## Finite collision duration in the Lindholm–Foley line shape

The Lindholm–Foley width and shift rest on the impact approximation, in which each collision delivers its whole phase at one instant. We drop this assumption, keep the other premises, and derive the leading change of the line profile.

### Premises

An atom with transition frequency $\omega_0$ sits in a gas of number density $n$. A perturber at distance $r$ changes the frequency by $\Delta\omega=-C/r^6$ with $C>0$, so that $\hbar\Delta\omega$ is the upper-state potential minus the lower-state potential. This law is taken to hold at all distances, for every orientation of the perturber and every sublevel of the atom. The perturbers are independent and uniformly distributed, their shifts add, and they move on straight paths at constant relative speed $v$. Doppler broadening, radiative decay and hyperfine structure are left out. Widths and shifts are angular frequencies.

The profile, normalised to unit area, is

$$
I(\omega)=\frac1\pi\,\mathrm{Re}\int_0^\infty e^{-i(\omega-\omega_0)s}\,\Phi(s)\,ds,\qquad
\Phi(s)=\Big\langle \exp\Big(i\int_0^s\Delta\omega_{\rm tot}\,dt\Big)\Big\rangle ,
$$

where $\Delta\omega_{\rm tot}$ is the sum over perturbers. Let $b$ be the impact parameter and $z$ the position along the path, measured from closest approach. On reaching $z$, a perturber has produced the phase lag

$$
\varphi(z)=\frac Cv\int_{-\infty}^z\frac{dz'}{(b^2+z'^2)^3}=\eta\,f(z/b),\qquad
\eta=\frac{3\pi C}{8vb^5}=\Big(\frac{b_0}{b}\Big)^5 ,
$$

$$
f(u)=\frac12+\frac1\pi\left[\arctan u+\frac{u}{1+u^2}+\frac{2u}{3(1+u^2)^2}\right].
$$

The function $f$ rises from 0 to 1, and $\eta$ is the phase of the complete collision. The radius $b_0=(3\pi C/8v)^{1/5}$ defines a collision time $\tau=b_0/v$ and a dimensionless density $\varepsilon=nb_0^3$.

During the interval $s$ a perturber moves from $z$ to $z+L$, with $L=vs$, and contributes the lag $B=\varphi(z+L)-\varphi(z)$. The Poisson average over independent perturbers gives $\Phi=e^{-g}$, with

$$
g(s)=n\int_0^\infty 2\pi b\,db\int_{-\infty}^{\infty}dz\,\big(1-e^{-iB}\big). \tag{1}
$$

### Where the impact approximation enters

The impact approximation replaces $f$ by a unit step. Then $B=\eta$ for $-L<z<0$ and $B=0$ elsewhere, and the $z$ integral in (1) equals $L(1-e^{-i\eta})$. For the $b$ integral we use

$$
\int_0^\infty b^{m-1}\big(1-e^{-iq/b^5}\big)\,db=\frac{q^{m/5}}{m}\,\Gamma\Big(1-\frac m5\Big)\,e^{i\pi m/10}, \tag{2}
$$

which follows for $q>0$ and $0<m<5$ from the substitution $x=q/b^5$ and an integration by parts. With $m=2$ we obtain $g=(\gamma+i\delta)s$, where

$$
\gamma+i\delta=\pi\,\Gamma(3/5)\,e^{i\pi/5}\,nvb_0^2 . \tag{3}
$$

The line is a Lorentzian centred at $\omega_0-\delta$. Its half width at half maximum is $\gamma$ = 4.04 $nC^{2/5}v^{3/5}$, and its red shift is $\delta=\gamma\tan(\pi/5)$ = 0.727 $\gamma$.

Equation (3) also gives $\gamma\tau$ = 3.78 $\varepsilon$. Thus $\varepsilon$ measures the duration of a collision against the decay time $1/\gamma$ of $\Phi$, and we expand for $\varepsilon\ll1$.

### Restoring the duration

Split the phase of a collision into the parts acquired before, during and after the interval: $\eta=A+B+D$, with $A=\varphi(z)$ and $D=\eta-\varphi(z+L)$. Multiplying out verifies the identity

$$
\begin{aligned}
1-e^{-iB}={}&\big[e^{-iA}-e^{-i(A+B)}\big]+\big(1-e^{-iA}\big)\big(1-e^{-i(\eta-A)}\big)\\
&-\big(1-e^{-iA}\big)\,e^{-iB}\,\big(1-e^{-iD}\big).
\end{aligned}
$$

The first term is the difference between the values of $e^{-i\varphi}$ at $z$ and at $z+L$. Its $z$ integral is $L$ times the difference of the limits at $-\infty$ and $+\infty$, namely $L(1-e^{-i\eta})$, so it reproduces (3). The second term does not depend on $s$. Calling its contribution $w$ and that of the third term $R$, we have

$$
g(s)=(\gamma+i\delta)s+w+R(s). \tag{4}
$$

The integrand of $w$ vanishes for $A=0$ and for $A=\eta$. The constant therefore comes from collisions that are in progress at an end of the interval. To evaluate it, put $z=bu$ and write the integrand as

$$
\big(1-e^{-i\eta f}\big)+\big(1-e^{-i\eta(1-f)}\big)-\big(1-e^{-i\eta}\big).
$$

Since $dz=b\,du$, each bracket gives at fixed $u$ an integral of the form (2) with $m=3$. Hence

$$
w\equiv\xi+i\chi=\frac{2\pi}{3}\,\Gamma(2/5)\,K\,e^{3\pi i/10}\,\varepsilon,\qquad
K=\int_{-\infty}^{\infty}\big[f^{3/5}+(1-f)^{3/5}-1\big]\,du . \tag{5}
$$

The integrand of $K$ is positive and falls off as $|u|^{-3}$. Quadrature gives $K$ = 0.655, so that $\chi$ = 2.72 $n(C/v)^{3/5}$ and $\xi=\chi\tan(\pi/5)$.

The integrand of $R$ is bounded in modulus by $\min(2,A)\,\min(2,D)$. Here $A$ decreases as $r^{-5}$ far out on the incoming leg, $D$ does so on the outgoing leg, and neither exceeds $\eta\propto b^{-5}$. The bound is therefore integrable over $b$, $z$ and $L$. Measuring lengths in units of $b_0$ gives $R=\varepsilon\,\rho(s/\tau)$, with $\rho$ bounded and integrable. It follows that $R$ changes $I$ by an amount of order $\varepsilon\tau$. In the core of the line, where $I$ is of order $1/\gamma$, this is a relative change of order $\varepsilon\gamma\tau\sim\varepsilon^2$. The first-order correction is thus contained in $w$.

### The corrected profile

Let $y=\omega-\omega_0+\delta$ be the detuning from the Lindholm–Foley centre. The Fourier integral of (4) without $R$ is

$$
I=\frac1\pi\,\mathrm{Re}\,\frac{e^{-w}}{\gamma+iy}
=\frac{e^{-\xi}}{\pi}\,\frac{\gamma\cos\chi-y\sin\chi}{\gamma^2+y^2}, \tag{6}
$$

valid to first order in $\varepsilon$ for $|y|$ up to the order of $\gamma$. Because $\chi>0$, the term odd in $y$ raises the red side and lowers the blue side.

Put $\beta=\tan(\chi/2)$. Setting $dI/dy=0$ locates the maximum at $y=-\gamma\beta$. The half-maximum points obey $y^2+4\gamma\beta y-\gamma^2(1-2\beta^2)=0$, so they lie at

$$
y_\pm=\gamma\Big(-2\beta\pm\sqrt{1+2\beta^2}\Big).
$$

To first order, the half width $(y_+-y_-)/2$ remains $\gamma$ and the peak height falls by the fraction $\xi$. The maximum moves further to the red by $\gamma\chi/2$, and the midpoint of the half-maximum points by $\gamma\chi$. The intensities at $y=-\gamma$ and $y=+\gamma$ stand in the ratio $1+2\chi$.

Keeping the constant $w$ turns the Lindholm–Foley Lorentzian into the profile (6); both are plotted in units of the Lorentzian peak height $1/(\pi\gamma)$ for $\chi$ = 0.070 and $\xi$ = 0.051, the values for the Cs cell treated below. The corrected maximum is lower and lies 0.035 $\gamma$ further to the red. The whole blue side falls below the Lorentzian, whereas the red wing rises slightly above it.

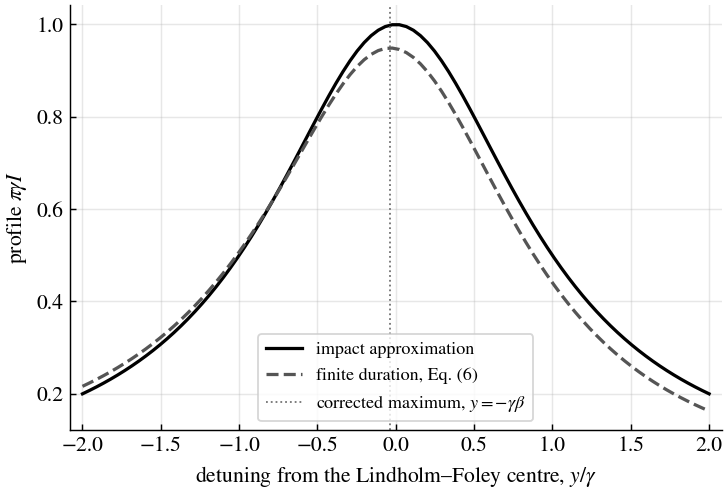

For a gas at temperature $T$, we take the relative velocities to be drawn independently from a Maxwell distribution with reduced mass $\mu$. The velocity classes contribute additively to $g$, so each power of $v$ is replaced by

$$
\langle v^p\rangle=\frac{2}{\sqrt\pi}\,\Gamma\Big(\frac{3+p}{2}\Big)\,v_T^{\,p},\qquad v_T=\sqrt{2k_BT/\mu},\qquad p>-3 .
$$

The estimate of $R$ survives this average because $\varepsilon\tau\propto v^{-9/5}$. At fixed density, $\gamma$ and $\delta$ vary as $T^{3/10}$, whereas $\chi$ varies as $T^{-3/10}$. The temperature cancels in the product $\gamma\chi$. Combining (3) and (5) with the reflection formula for the gamma function gives the red shift of the maximum,

$$
\delta_{\rm peak}=\delta+\frac{\gamma\chi}{2}=\delta+\kappa\,n^2C,\qquad
\kappa=\frac{\pi^4K\cos(\pi/5)}{25\sin^2(\pi/5)}, \tag{7}
$$

with $\kappa$ = 5.98. The added shift is quadratic in the density and independent of temperature and mass.

### Size for the Cs D1 line in nitrogen

Consider a vapour cell at 350 K with an N₂ density of 2.5 × 10²⁵ m⁻³, and masses of 132.9 amu for Cs and 28.01 amu for N₂. We model the D1 line with an assumed coefficient $C$ = 5 × 10⁻⁴³ m⁶ s⁻¹; the numbers below are those of this model.

The thermal speed is $v_T$ = 502 m/s. At this speed $b_0$ = 1.03 nm, $\tau$ = 2.06 ps and $\varepsilon$ = 0.0275. The Maxwell-averaged results are:

| Quantity | Expression | Value |
|---|---|---|
| Impact half width | $\gamma/2\pi$ | 8.47 GHz |
| Impact red shift | $\delta/2\pi$ | 6.15 GHz |
| Asymmetry angle | $\chi$ | 0.070 rad |
| Added red shift of the maximum | $\kappa n^2C/2\pi$ | 0.30 GHz |
| Loss of peak height | $\xi$ | 5.1 % |
| Excess at $y=-\gamma$ over $y=+\gamma$ | $2\chi$ | 14 % |

The parameter $\varepsilon\gamma\tau$ that scales the omitted remainder is 0.0030.

In this cell the finite duration of collisions leaves the half width unchanged at first order and increases the shift of the maximum by 4.8 %. The ratio of peak shift to half width rises from 0.73 to 0.76. The relative correction to the shift, $\chi/[2\tan(\pi/5)]$, scales as $nC^{3/5}T^{-3/10}$. At the same temperature, the Lindholm–Foley shift therefore locates the maximum of the model line to within 1 % of $\delta$ for densities below about 5.2 × 10²⁴ m⁻³.